# Wettability of a partly reoxidized hydride surface: margin comments

**The result.** A smooth Si(100)-H surface after a short exposure to ozone water is modelled as a fine mixture of two terminations: oxide on the area fraction $f$ and hydride on $1-f$. With $\theta_{ox}$ and $\theta_H$ the equilibrium contact angles on the pure terminations, measured through the liquid, and $0<\theta_{ox}<\theta_H<\pi$,

$$\cos\theta=f\cos\theta_{ox}+(1-f)\cos\theta_H,\qquad f=\frac{\cos\theta-\cos\theta_H}{\cos\theta_{ox}-\cos\theta_H}.$$

Below, $c_i=\cos\theta_i$, $s_i=\sin\theta_i$, $\Delta=c_{ox}-c_H>0$ and $g=1-f$. Angles in formulas are in radians.

**Comment 1: why cosines are averaged.** Let the contact line advance by $\delta x$, long compared with the patch size $d$ and short compared with the contact radius $r$ of the drop. Since the liquid surface already satisfies Laplace's equation, only boundary terms remain in the energy change. Per unit line length they are

$$\frac{\delta F}{\delta x}=\gamma\cos\theta+\sum_i f_i\left(\gamma_{sl}^{i}-\gamma_{sv}^{i}\right).$$

Here $\gamma$ is the liquid–vapour tension, and $\gamma_{sl}^i$ and $\gamma_{sv}^i$ are the solid–liquid and solid–vapour energies per area. Young's law on each termination gives $\gamma_{sv}^i-\gamma_{sl}^i=\gamma c_i$. Setting $\delta F=0$ for an unpinned line yields the result.

**Comment 2: what dimensions permit.** Add a constant line tension $\tau$, an energy per length of contact line. The seven quantities $f,\gamma,\gamma c_{ox},\gamma c_H,d,r,\tau$ contain two independent dimensions, energy and length. Hence

$$\theta=\Phi\left(f,\;c_{ox},\;c_H,\;\frac dr,\;\frac{\tau}{\gamma r}\right).$$

The result is the case $d/r\to0$, $\tau/(\gamma r)\to0$. In it $\gamma$ cancels once the two pure angles are fixed.

**Comment 3: numbers for the exposed surface.** Take assumed pure angles $\theta_H=$ 80° and $\theta_{ox}=$ 5°, and a given equilibrium reading $\theta=$ 55° after 10 s of exposure. Then $\Delta=$ 0.823 and $f=$ 0.486. Interpolating the angles themselves, $(\theta_H-\theta)/(\theta_H-\theta_{ox})$, would give 0.333, which is too low in this model.

**Comment 4: little oxide, $f\to0$.** Expanding $\theta=\arccos(c_H+\Delta f)$ gives

$$\theta=\theta_H-\frac{\Delta}{s_H}f-\frac{c_H\Delta^2}{2s_H^3}f^2-\frac{(1+2c_H^2)\Delta^3}{6s_H^5}f^3-\dots$$

The quadratic term is the leading correction when $c_H\neq0$. For $c_H>0$ the cubic term equals it at

$$f_{23}=\frac{3c_Hs_H^2}{(1+2c_H^2)\Delta},$$

here 0.579. At $\theta_H=\pi/2$ the quadratic term vanishes and the cubic one leads.

**Comment 5: little hydride, $g\to0$.** The opposite end has two regimes. From $\cos\theta=c_{ox}-\Delta g$,

$$1-\cos\theta=\Delta(g+g_c),\qquad g_c=\frac{1-c_{ox}}{\Delta}.$$

For $g\ll g_c$ and small $\theta_{ox}$ the angle is linear in $g$:

$$\theta=\theta_{ox}+\frac{\Delta}{s_{ox}}g\left[1-\frac{c_{ox}}{2(1+c_{ox})}\frac{g}{g_c}+\dots\right].$$

For $g_c\ll g\ll1/\Delta$, use $\theta=2\arcsin\sqrt{q/2}=\sqrt{2q}\,(1+q/12+\dots)$ with $q=\Delta(g+g_c)$:

$$\theta=\sqrt{2\Delta g}\left[1+\frac{g_c}{2g}+\frac{\Delta g}{12}+\dots\right].$$

The crossover is at $g_c=$ 0.00463. The two corrections to the square-root law are equal, and their sum is smallest, at $g_b=\sqrt{6g_c/\Delta}=$ 0.184; the sum is then 0.0252.

The hydride fraction $g$ is varied on a logarithmic axis, with the pure angles fixed at $\theta_H=$ 80° and $\theta_{ox}=$ 5°, and the contact angle from the full formula is plotted with the leading linear and square-root laws. The full curve follows the linear law well below the marked $g_c$, bends away from it around $g_c$, and approaches the square-root law above.

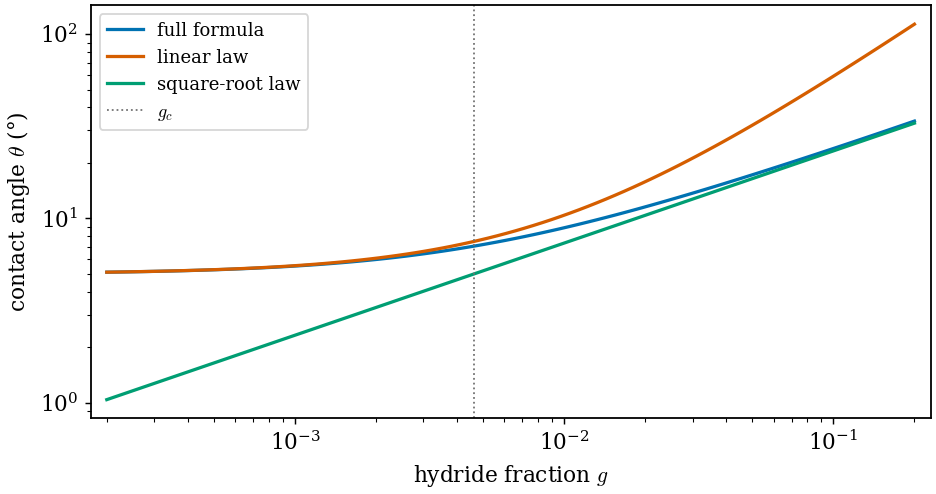

The ends respond unequally. By the full formula, one percent of oxide on pure hydride lowers the angle by 0.479°, while one percent of hydride on pure oxide raises it by 3.90°.

**Comment 6: exposure time.** Suppose hydride area converts irreversibly at a constant rate $k$ per remaining area, starting from $f=0$. Then $g=e^{-kt}$, and the reading implies $k=-\ln(1-f)/t=$ 0.0666 s⁻¹. For $kt\ll1$,

$$\theta_H-\theta=\frac{\Delta}{s_H}kt\left[1+\left(\frac{c_H\Delta}{2s_H^2}-\frac12\right)kt+\dots\right].$$

The scale of saturation is $1/k=$ 15.0 s. In the square-root regime of comment 5, $\theta\propto e^{-kt/2}$. The approach to $\theta_{ox}$ then changes to $\theta-\theta_{ox}\propto e^{-kt}$, with the crossover at $t_c=k^{-1}\ln(1/g_c)=$ 80.7 s. Thus, to leading order, the angle decays in the square-root regime at half the relative rate of the hydride area, and its final excess over $\theta_{ox}$ decays at the full rate.

**Comment 7: contrast and uncertainty.** To first order in the angle errors,

$$\delta f=\frac{-\sin\theta\,\delta\theta+(1-f)s_H\,\delta\theta_H+f s_{ox}\,\delta\theta_{ox}}{\Delta}.$$

With an assumed, independent standard uncertainty of 2° in each angle, adding the three terms in quadrature gives a standard uncertainty of 0.0409 in $f$.

Let $u$ be the standard uncertainty of the reading, and take the pure angles as known. The reading contributes $u_f=u\sin\theta/\Delta$. At fixed $f$ and $\theta_H$, small contrast gives

$$u_f=\frac{u}{\Delta}\left[s_H-\frac{c_H}{s_H}\Delta f+\dots\right].$$

To leading order $u_f$ reaches 1 at $\Delta_c=s_Hu=$ 0.0344. At the other end, $c_{ox}\to1$, the contrast approaches its upper bound $1-c_H$. At fixed $\theta$ and $\theta_H$,

$$u_f=\frac{u\sin\theta}{1-c_H}\left[1+\frac{1-c_{ox}}{1-c_H}+\dots\right].$$

**Comment 8: how fine is "finely mixed"?** Let the contact line cross $N=2\pi r/d$ cells, each independently oxide with probability $f$, and let the force balance average over these cells. The binomial variance gives the line's oxide fraction a standard deviation

$$\sigma_f=\sqrt{\frac{f(1-f)d}{2\pi r}}.$$

The deviation therefore vanishes as $\sqrt{d/r}$. In the coarse limit $N=1$ the line lies on one termination, and the angle is $\theta_{ox}$ with probability $f$ or $\theta_H$ with probability $1-f$. Sampling noise equals the reading's contribution $u_f$ at

$$d_c=\frac{2\pi r\,u_f^2}{f(1-f)}.$$

For a given contact radius of 1 mm, $d_c=$ 30.4 µm. Smaller cells make the sampling noise smaller than $u_f$.

**Comment 9: small drops.** When a circular line expands by $\delta r$, its length grows by $2\pi\,\delta r$ and the wetted area by $2\pi r\,\delta r$. Line tension therefore adds $\tau/r$ to the balance of comment 1. With $\theta_0$ the angle for $\tau=0$,

$$\cos\theta=\cos\theta_0-\frac{\tau}{\gamma r},\qquad \theta=\theta_0+\frac{\tau}{\gamma r\sin\theta_0}+\dots$$

If the correction is ignored, the inferred oxide fraction is shifted by $-\tau/(\gamma r\Delta)$. The first-order angular shift equals $u$ at $r_\tau=|\tau|/(\gamma u\sin\theta_0)$. Assumed values $\gamma=$ 0.07 N/m and $\tau=$ 10⁻¹¹ N, with $\theta_0$ set to the reading, give $r_\tau=$ 5.00 nm; the formula there still presupposes $d\ll r_\tau$. The drop of comment 8 has $r>r_\tau$.

For $\tau>0$ and $r<\tau/[\gamma(1+\cos\theta_0)]$, the right-hand side of the cosine equation falls below $-1$, so no contact angle satisfies the balance.